# Spherical aberration hidden in high-NA defocus: limits and scaling

A focus offset $z$ in a medium of refractive index $n$ gives, at the normalised pupil radius $\rho$ of a lens of numerical aperture $\mathrm{NA}$, the path error

$$W(\rho)=nz\left[1-\sqrt{1-\mathrm{NA}^2\rho^2/n^2}\right].\tag{1}$$

Through fourth order in NA, its fringe Zernike coefficients of defocus and primary spherical aberration are

$$Z_4\simeq\frac{z\,\mathrm{NA}^2}{4n}+\frac{z\,\mathrm{NA}^4}{16n^3},\qquad Z_9\simeq\frac{z\,\mathrm{NA}^4}{48n^3}.\tag{2}$$

The numerical setting is an ArF lens with vacuum wavelength $\lambda$ = 193 nm, NA = 0.93 and $z$ = 100 nm. It works in air, whose index is assumed to be $n$ = 1.

## Beside the square root: premises and sign

The light is monochromatic, and the image space is homogeneous, isotropic and lossless, with $\mathrm{NA}<n$. The pupil is a full disc whose coordinate is proportional to the transverse wave number, so a plane wave at angle $\theta$ to the axis belongs to the radius given by $n\sin\theta=\mathrm{NA}\,\rho$.

That wave has the axial wave number $(2\pi n/\lambda)\cos\theta$. Moving the observation plane downstream by $z$ therefore adds the optical path $nz\cos\theta$. We define $W$ as the path added to the axial wave minus the path added to the oblique wave, $W=nz(1-\cos\theta)$, which is (1). The opposite convention reverses the sign of every coefficient. Statements about size below take $z>0$.

## Beside the powers of n: dimensional analysis

The problem has two lengths, $z$ and $\lambda$, and two pure numbers, $n$ and NA. Dimensions allow a coefficient of $W$ to be $z$ times any function of $n$, NA and $z/\lambda$. Equation (1) is more restrictive: the wavelength is absent, and the other quantities enter through the length $nz$ and the ratio $s=\mathrm{NA}/n$. Every coefficient thus has the form $nz\,f(s)$, and the phase $2\pi W/\lambda$ depends on two groups, $s$ and $nz/\lambda$.

A term $s^{2m}$ in $f$ becomes $z\,\mathrm{NA}^{2m}/n^{2m-1}$, which fixes the powers $n$ and $n^3$ in (2). The expansion parameter is $s$, the sine of the marginal angle $\theta_{\max}$. Three functions of it will be used:

$$u=s^2,\qquad c=\sqrt{1-u}=\cos\theta_{\max},\qquad q=\frac{1-c}{1+c}=\tan^2\frac{\theta_{\max}}{2}.$$

They obey $u=4q/(1+q)^2$ and $1-c=2q/(1+q)$. Small aperture means $q\to0$, and grazing incidence of the marginal ray means $q\to1$. In the setting, $u$ = 0.8649, $c$ = 0.368 and $q$ = 0.462.

## Beside the 48: normalisation and projection

Put $t=\rho^2$, so that an average over the pupil area is an integral over $t$ from 0 to 1. The rotationally symmetric fringe polynomials equal 1 at the rim and are the Legendre polynomials $P_k(2t-1)$. In particular $P_1=2\rho^2-1$ and $P_2=6\rho^4-6\rho^2+1$. By orthogonality,

$$W=\sum_{k\ge0}a_kP_k(2t-1),\qquad a_k=(2k+1)\int_0^1W\,P_k(2t-1)\,dt.\tag{3}$$

Here $a_0$ is piston, and $a_1,a_2,a_3,a_4$ are the fringe coefficients $Z_4,Z_9,Z_{16},Z_{25}$. A term with $k\ge1$ contributes $a_k^2/(2k+1)$ to the variance of $W$ over the pupil.

The binomial series begins with $W=nz\,(ut/2+u^2t^2/8+\dots)$, and

$$t=\tfrac12+\tfrac12P_1,\qquad t^2=\tfrac13+\tfrac12P_1+\tfrac16P_2.$$

The quadratic term in $\rho$ gives $nzu/4$ to $Z_4$. The quartic term gives $nzu^2/16$ to $Z_4$ and $nzu^2/48$ to $Z_9$, which completes (2). The 48 is the product of the 8 from the square root and the 6 from the projection.

## Beside the truncation: all coefficients in closed form

With $x=2t-1$, the radicand of (1) can be written as

$$1-ut=\frac{1-2qx+q^2}{(1+q)^2}.$$

For $q<1$ the Legendre generating function is $(1-2qx+q^2)^{-1/2}=\sum_kq^kP_k(x)$. Multiply it by $1-2qx+q^2$ and use the recurrence $(2k+1)xP_k=(k+1)P_{k+1}+kP_{k-1}$. The coefficient of $P_k$ in the positive square root is then

$$(1+q^2)q^k-\frac{2k\,q^k}{2k-1}-\frac{(2k+2)\,q^{k+2}}{2k+3}=-\frac{q^k}{2k-1}+\frac{q^{k+2}}{2k+3}.$$

Inserting this in (1) gives, for $k\ge1$,

$$a_k=\frac{nz\,q^k}{1+q}\left(\frac1{2k-1}-\frac{q^2}{2k+3}\right),\tag{4}$$

and in particular

$$Z_4=\frac{nz\,q}{1+q}\left(1-\frac{q^2}{5}\right),\qquad Z_9=\frac{nz\,q^2}{1+q}\left(\frac13-\frac{q^2}{7}\right).\tag{5}$$

Every $a_k$ in (4) is positive, so a focus offset contains spherical aberration of every order. The ratio $Z_9/Z_4$ is independent of $z$: reducing the offset shrinks the spherical term and the defocus term in the same proportion.

## Beside "leading": the small-aperture regime

For small $u$, $q=(u/4)(1+u/2+\dots)$, and (4) becomes

$$a_k=\frac{nz}{2k-1}\left(\frac u4\right)^k\left[1+\frac{2k-1}{4}u+O(u^2)\right].$$

The leading power describes order $k$ when $(2k-1)u/4\ll1$, so its range narrows as the order rises. Carried one step further, the first two coefficients are

$$Z_4=\frac{nzu}{4}\left(1+\frac u4+\frac{9u^2}{80}+\dots\right),\qquad Z_9=\frac{nzu^2}{48}\left(1+\frac{3u}{4}+\frac{15u^2}{28}+\dots\right).$$

Although both parts of (2) stop at $\mathrm{NA}^4$, their relative errors are of different order: $9u^2/80$ for $Z_4$ and $3u/4$ for $Z_9$.

Dividing (4) by its leading power gives the correction factor at any aperture,

$$G_k=(1+q)^{2k-1}\left(1-\frac{2k-1}{2k+3}\,q^2\right).\tag{6}$$

For $Z_9$ this is $G_2=(1+q)^3(1-3q^2/7)$. Its derivative, $\tfrac37(1+q)^2(1-q)(7+5q)$, is positive for $0\le q<1$. Hence $G_2$ rises monotonically from 1 to $32/7$, and (2) underestimates $Z_9$ at every nonzero aperture by a factor between these bounds.

## Beside the upper end: the grazing regime

As $s\to1$ the slope of $W$ at the rim diverges, but $W$ stays bounded by $nz$. The coefficients have the finite limits

$$a_k\to\frac{2nz}{(2k-1)(2k+3)},$$

so $Z_4\to2nz/5$ and $Z_9\to2nz/21$. The ratio $Z_9/Z_4$, which starts as $u/12$, ends at $5/21$.

The small parameter at this end is $c$. Substituting $q=(1-c)/(1+c)$ in (5) and expanding gives

$$Z_4=\frac{2nz}{5}\,\frac{(1-c)(1+3c+c^2)}{(1+c)^2}=\frac{2nz}{5}\left(1-3c^2+5c^3+\dots\right),$$

$$Z_9=\frac{2nz}{21}\,\frac{(1-c)^2(1+5c+c^2)}{(1+c)^3}=\frac{2nz}{21}\left(1-11c^2+35c^3+\dots\right).\tag{7}$$

The terms linear in $c$ cancel, so both coefficients reach their limits with finite slope in $u$. The term $c^3=(1-u)^{3/2}$ is a branch point at $u=1$, which limits the radius of convergence of their series in $u$ to 1. The grazing limit describes $Z_9$ when $11c^2\ll1$.

## Between the two ends: the crossovers in aperture

Equating the first correction $3u/4$ to the leading term would put the crossover of $Z_9$ at $u=4/3$, outside the allowed range. The crossover has to be taken from the sum of all corrections. That sum equals the leading term when $G_2=2$, which happens at $s$ = 0.821.

To mark the edges of the two regimes, choose a relative tolerance $\delta$ = 0.1.

- The small-aperture regime ends where $G_2=1+\delta$. The first correction gives the estimate $s\simeq\sqrt{4\delta/3}$ = 0.365, and (6) gives $s$ = 0.349.
- The grazing regime begins where $Z_9$ reaches $1-\delta$ times its limit. The first correction gives $s\simeq\sqrt{1-\delta/11}$ = 0.995, and (7) gives $s$ = 0.994.

The setting, with $s$ = 0.93, lies in neither regime, and it lies above the crossover $G_2=2$. The grazing limit would give $Z_9$ = 9.52 nm, and adding its $c^2$ correction would give −4.63 nm, which has the wrong sign.

The ratio $s=\mathrm{NA}/n$ is varied in the plot at fixed $nz$ = 100 nm, with $Z_9$ on a logarithmic axis. The leading power (2) follows the closed form (5) at small aperture but is only half of it at $s$ = 0.821, and the first correction closes only part of the gap. At the setting, $s$ = 0.93, the closed form lies well above both approximations and well below the grazing limit, which it approaches only very near $s=1$.

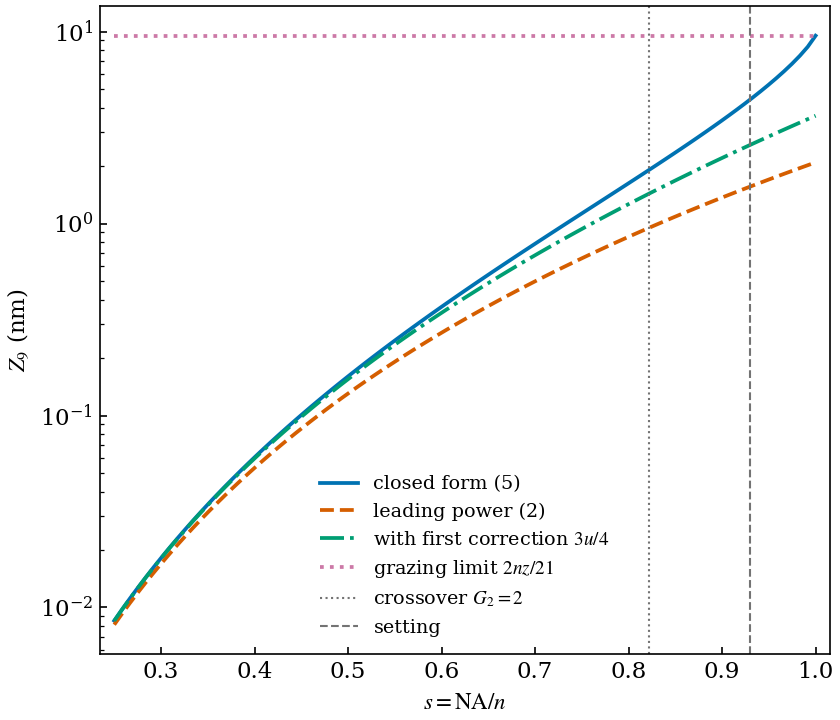

## Beside the numbers: the test of truncation

For the setting, the leading powers and the closed form (4) compare as follows.

| Coefficient | Leading power (nm) | Closed form (nm) | Factor $G_k$ |
|---|---|---|---|
| $Z_4$ | 21.6 | 30.3 | 1.40 |
| $Z_9$ | 1.56 | 4.43 | 2.84 |
| $Z_{16}$ | 0.202 | 1.19 | 5.90 |
| $Z_{25}$ | 0.0312 | 0.386 | 12.4 |

With both of its terms, (2) gives $Z_4$ = 26.3 nm, which is 13.1 % too low. Its $Z_9$ is 64.8 % too low. The ratio $Z_9/Z_4$ is 0.146, against 0.0593 from (2).

The missing part of $Z_9$ comes from the powers of $\rho$ above the fourth, each of which has a projection on $P_2$. The binomial series and the projection (3) give

$$W=nz\sum_{m\ge1}b_mu^mt^m,\qquad b_m=\frac{1}{(2m-1)\,4^m}\binom{2m}{m},$$

$$Z_9=nz\sum_{m\ge2}\frac{5m(m-1)}{(m+1)(m+2)(m+3)}\,b_mu^m.\tag{8}$$

All terms are positive, so the partial sums approach $Z_9$ from below. Stopping at $m=M$ gives:

| $M$ | Highest power | $Z_9$ (nm) | Share of closed form (%) |
|---|---|---|---|
| 2 | $\rho^4$ | 1.56 | 35.2 |
| 3 | $\rho^6$ | 2.57 | 58.0 |
| 4 | $\rho^8$ | 3.19 | 72.1 |
| 7 | $\rho^{14}$ | 4.01 | 90.6 |
| 15 | $\rho^{30}$ | 4.39 | 99.1 |

The last two rows are the first partial sums within a tenth and within a hundredth of the closed form.

## Beside the higher orders: two rates of convergence

By Stirling's formula $b_m\sim m^{-3/2}/(2\sqrt\pi)$, so the terms of (8) fall as $m^{-5/2}u^m$. Their exponential factor decays over $m_*=1/\ln(1/u)$ terms. At fixed $q<1$ and large $k$, (4) gives $a_k\sim nz(1-q)q^k/(2k)$, which decays over $k_*=1/\ln(1/q)$ orders. Since $q<u$, the Zernike series has the shorter scale. In the setting $m_*$ = 6.89 and $k_*$ = 1.30.

Near grazing the two scales separate, with $m_*\simeq1/c^2$ and $k_*\simeq1/(2c)$. For $c\to0$ and $k\to\infty$ at fixed $kc$, we have $q^k\to e^{-2kc}$ and $1-q^2\simeq4c$, so that

$$a_k\simeq\frac{nz}{2k^2}\,(1+2kc)\,e^{-2kc}.$$

The coefficients follow a power law for $k\ll k_*$ and cross over to exponential decay for $k\gg k_*$.

The combined weight of the higher orders follows from the variance. The $k=0$ term of the expanded root gives the pupil average $\langle\cos\theta\rangle=(1+q^2/3)/(1+q)$, and $\langle\cos^2\theta\rangle=1-u/2=(1+q^2)/(1+q)^2$. The standard deviation $\sigma$ of $W$, and the remainder $\sigma_r$ defined by $\sigma_r^2=\sigma^2-Z_4^2/3$, are therefore

$$\sigma=\frac{nz\,q\sqrt{3-q^2}}{3(1+q)},\qquad\sigma_r=\frac{nz\,q^2\sqrt{5-3q^2}}{15(1+q)}.\tag{9}$$

By orthogonality, $\sigma_r$ is the root-mean-square error left by the best parabolic fit to $W$. The share $\sigma_r^2/\sigma^2$ starts as $q^2/15$ and ends at $1/25$. In the setting $\sigma$ = 17.6 nm and $\sigma_r$ = 2.04 nm, and $Z_9$ accounts for 94.7 % of $\sigma_r^2$.

## Beside the exponents: scaling with NA and with the index

Define the local exponent $p=\partial\ln Z_9/\partial\ln\mathrm{NA}$ at fixed $n$ and $z$. From $s=2\sqrt q/(1+q)$ we obtain $d\ln q/d\ln s=2(1+q)/(1-q)$. With $Z_9\propto s^4G_2$, this gives

$$p=4+\frac{6q(7+5q)}{7-3q^2}.\tag{10}$$

The exponent starts as $4+3u/2$ and rises monotonically to 22. Because $Z_9=nz\,f(\mathrm{NA}/n)$, the exponent of the index at fixed NA and $z$ is $1-p$. This is negative throughout, so raising the index lowers $Z_9$. In the setting the local law is $Z_9\propto\mathrm{NA}^p\,n^{1-p}$ with $p$ = 8.06, about twice the exponent of NA in (2).

For $n\gg\mathrm{NA}$ the law $n^{-3}$ holds, with the relative correction $3\mathrm{NA}^2/(4n^2)$. At the other end put $n=\mathrm{NA}(1+\eta)$ with $\eta\ll1$. Then $c^2\simeq2\eta$, and (7) gives

$$Z_9=\frac{2z\,\mathrm{NA}}{21}\left[1-21\eta+O(\eta^{3/2})\right].$$

Now fill the image space with a model immersion liquid of assumed index 1.5, keeping NA and $z$. The model's $Z_9$ is 0.646 nm, lower than in air by a factor of 6.86, whereas the law $n^{-3}$ predicts 3.38. The extra reduction is the fall of $G_2$ from 2.84 to 1.40.

## Beside z: small and large offsets

The coefficients are linear in $z$, so the regimes of $z$ arise through the phase. Take a scalar field with uniform amplitude over the pupil area. The intensity on the axis, relative to that in focus, is

$$S=\left|\int_0^1e^{2\pi iW/\lambda}\,dt\right|^2.$$

Substitute $\cos\theta=\tfrac12(1+c)(1+q\xi)$ with $-1\le\xi\le1$. The weight $dt$ becomes $\tfrac12(1+q\xi)\,d\xi$ and the phase becomes $y(1-\xi)$, where $y=\pi nz(1-c)/\lambda$ is half the phase at the rim. The even and odd parts of the weight give amplitudes in quadrature, so

$$S=\left(\frac{\sin y}{y}\right)^2+q^2\left(\frac{\sin y}{y^2}-\frac{\cos y}{y}\right)^2.\tag{11}$$

For $y\ll1$,

$$S=1-\frac{3-q^2}{9}\,y^2+\frac{2-q^2}{45}\,y^4+\dots,$$

and by (9) the quadratic loss equals $(2\pi\sigma/\lambda)^2$. For $y\gg1$,

$$S=\frac{\sin^2y+q^2\cos^2y}{y^2}-\frac{q^2\sin2y}{y^3}+O(y^{-4}).$$

A purely parabolic wavefront has a phase linear in $t$ and gives a pattern of the form $(\sin y/y)^2$, with zeros on the axis. The spherical terms fill these zeros. At $y=\pi$, (11) gives $S=q^2/\pi^2$, which is 0.0217 for this lens.

The crossover between the two regimes is at $y$ of order one. We mark it by the offset $z_R$ at which the path error at the rim is a quarter wave, that is, $y=\pi/4$:

$$z_R=\frac{\lambda}{4n(1-c)}=\frac{n\lambda}{2\,\mathrm{NA}^2}\,\frac{1}{1+q}.\tag{12}$$

At small aperture this is the paraxial depth $n\lambda/(2\,\mathrm{NA}^2)$ times $1-u/4+\dots$, and near grazing it is $(\lambda/4n)(1+c+\dots)$. In the setting $z_R$ = 76.3 nm and the paraxial depth is 112 nm. The offset of 100 nm thus lies inside the paraxial depth but beyond $z_R$. It has $y$ = 1.03 and $S$ = 0.713, while the quadratic approximation gives 0.672.

## Beside a tolerance: when the spherical term exceeds it

Let $Z_9$ be allowed to reach $\varepsilon\lambda$, with an assumed tolerance $\varepsilon$ = 0.01. By (5) it does so at the offset

$$z_\varepsilon=\frac{48\,\varepsilon\lambda\,n^3}{\mathrm{NA}^4\,G_2}.$$

In the setting $z_\varepsilon$ = 43.6 nm, while (2), which puts $G_2=1$, gives 124 nm. At the given offset the truncated coefficient is 8.07 milliwaves and meets the tolerance. The closed form is 22.9 milliwaves and violates it.

At small aperture $z_\varepsilon$ grows as $\mathrm{NA}^{-4}$ and $z_R$ as $\mathrm{NA}^{-2}$, so the quarter-wave limit is reached first. To find where the order reverses, insert (12) in (5):

$$\frac{Z_9(z_R)}{\lambda}=\frac q8\left(\frac13-\frac{q^2}{7}\right).$$

This function rises from zero to a maximum at $q^2=7/9$ and then falls to $1/42$. For $\varepsilon<1/42$ it therefore crosses $\varepsilon$ once. With the assumed tolerance the crossing is at $s$ = 0.797. Above that aperture, as in the setting, the spherical term exceeds the tolerance within the quarter-wave depth.

## Beside orthogonality: spherical aberration moves the best focus

Let the lens have an error $A\,P_2(2t-1)$ of its own, with the same sign convention as $W$, and define best focus as the offset of least wavefront variance over the pupil area. The variance of the sum is

$$\frac{A^2}{5}+\frac{2AZ_9}{5}+\sigma^2,$$

where $Z_9$ is linear in $z$ and $\sigma^2$ is quadratic. With parabolic defocus the cross term would vanish and the minimum would stay at $z=0$. With (5) and (9) it lies at

$$z_{\rm best}=-\frac{A}{5n}\,(1+q)\,\frac{1-3q^2/7}{1-q^2/3}.$$

At small aperture this is $-(A/5n)(1+u/4+\dots)$. The limit is finite because $Z_9/z$ and $\sigma^2/z^2$ both vanish as $u^2$, while the ratio $z_{\rm best}/z_R$ goes to zero as $u$. At grazing the shift is $-12A/(35n)$. In the setting, each nanometre of the lens's own fringe spherical coefficient moves the plane of least variance by 0.286 nm toward the lens.